In a series-connected tandem solar cell whose two junctions exchange no light, the current limit is simple. Each junction has a fixed photocurrent, both must carry the same current density $J$, and the smaller photocurrent sets the ceiling. Now let the top cell shine on the bottom one. The stack below is a detailed-balance model: a top absorber with a gap $E_1=1.30$ eV sits on germanium, under sunlight with a blackbody spectrum. Half of the top cell's recombination leaves it as light, mostly downward into the germanium.

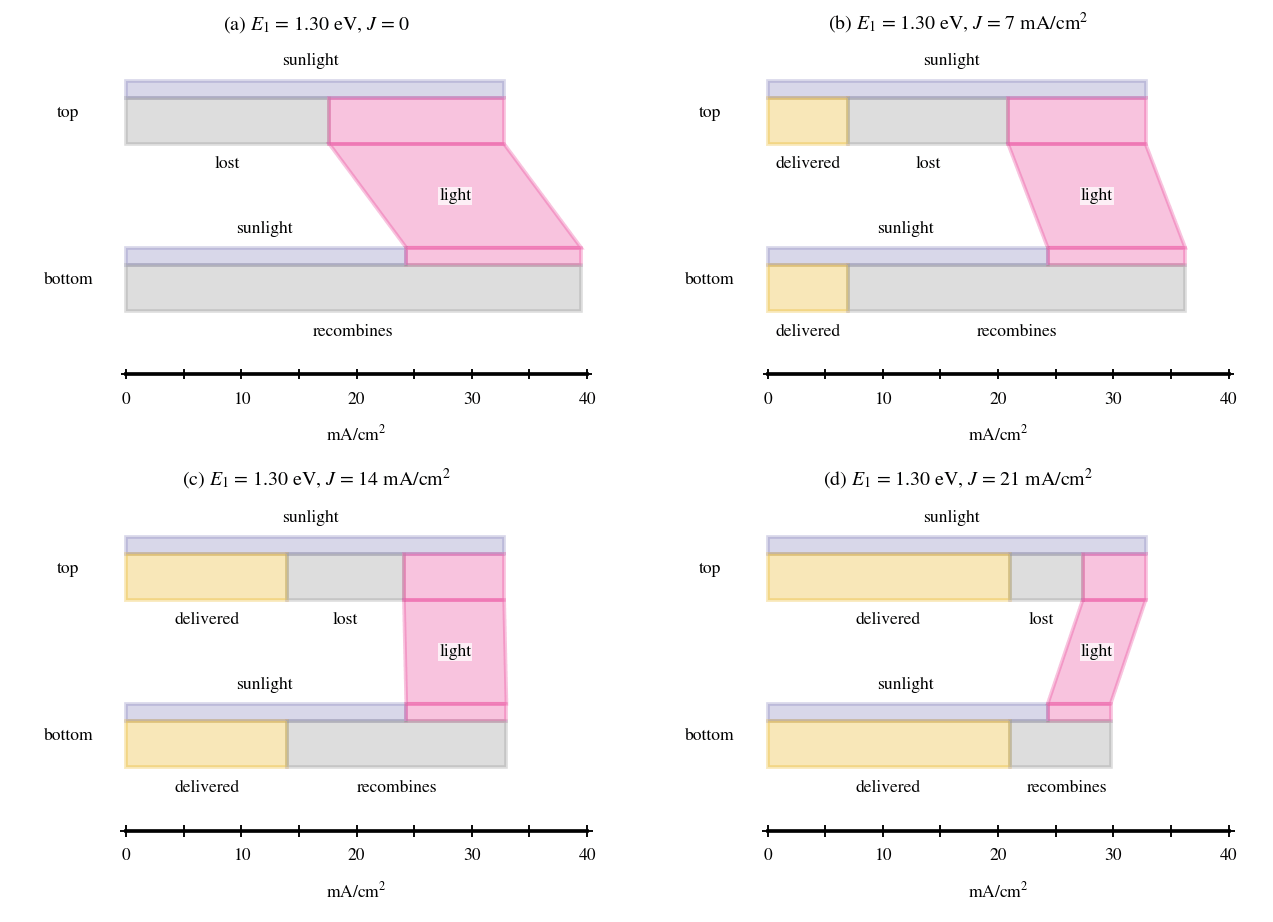

**What carries over.** The yellow blocks in the two rows of each panel are equally long, because the junctions are still in series. The lavender sunlight strips also stay the same from panel to panel: about 33 mA/cm² for the top cell and 24 for the bottom. Without the pink light, the bottom cell would therefore stop the current at about 24 mA/cm².

**What changes.** The bottom cell's total supply now depends on how much current is drawn. Follow the right-hand end of its row from (a) to (d), and compare it with the end of the top row. The order reverses, with the crossover close to panel (c). At open circuit the bottom cell has the larger total supply, yet it is the one that will run short. Carriers delivered to the circuit can no longer recombine in the top cell, so drawing current dims the lamp that feeds the cell below.

This feedback lets us find a limit that lies beyond the last panel. Between (a) and (d), the pink supply falls from about 15 to 5.5 mA/cm² while the delivered current rises by 21. Each extra unit delivered thus costs the bottom cell

$$\frac{15-5.5}{21}\approx0.45$$

units of incoming light. In the uncoupled tandem, the grey "recombines" block would shrink by one unit per unit delivered. Here it shrinks by about 1.45: one unit goes to the circuit, and 0.45 never arrives.

The current limit is reached when that grey block is used up. Measure its length $g$ in the bottom row of panel (d), then calculate

$$J_{\rm lim}\approx21+\frac{g}{1.45},$$

with all currents in mA/cm². The result should lie close to 27.

The balance at the limit provides a check. With 27 delivered, the top cell has $32.8-27=5.8$ left to recombine. About 0.45 of this, or 2.6, reaches the germanium. Added to its 24.3 from sunlight, that makes 26.9, which agrees within the reading error.

Coupling therefore raises the ceiling by a little under 3 mA/cm², although the pink band in panel (a) is about 15 wide. Most of that open-circuit light disappears as the current is drawn. The gain is only about a third of the 8.5 mA/cm² mismatch between the two sunlight strips.

A second limit shows how far better luminescence could take this. Suppose every recombination event in the top cell sent a photon down. The bottom cell would then receive $32.8-J$, and its limit would follow from

$$J=24.3+(32.8-J),$$

or $J\approx28.6$ mA/cm². This is the mean of the two sunlight currents: even ideal downward coupling recovers only half of the mismatch.

The straight-line extrapolation works because the top cell sends down a fixed share of its recombination. A non-radiative channel with a different voltage dependence would make that share change with $J$. The estimate also assumes that the germanium junction blocks current in reverse bias. A shunt there can raise the short-circuit current too, so a measured value above 24.3 mA/cm² would not by itself prove that light is being passed down.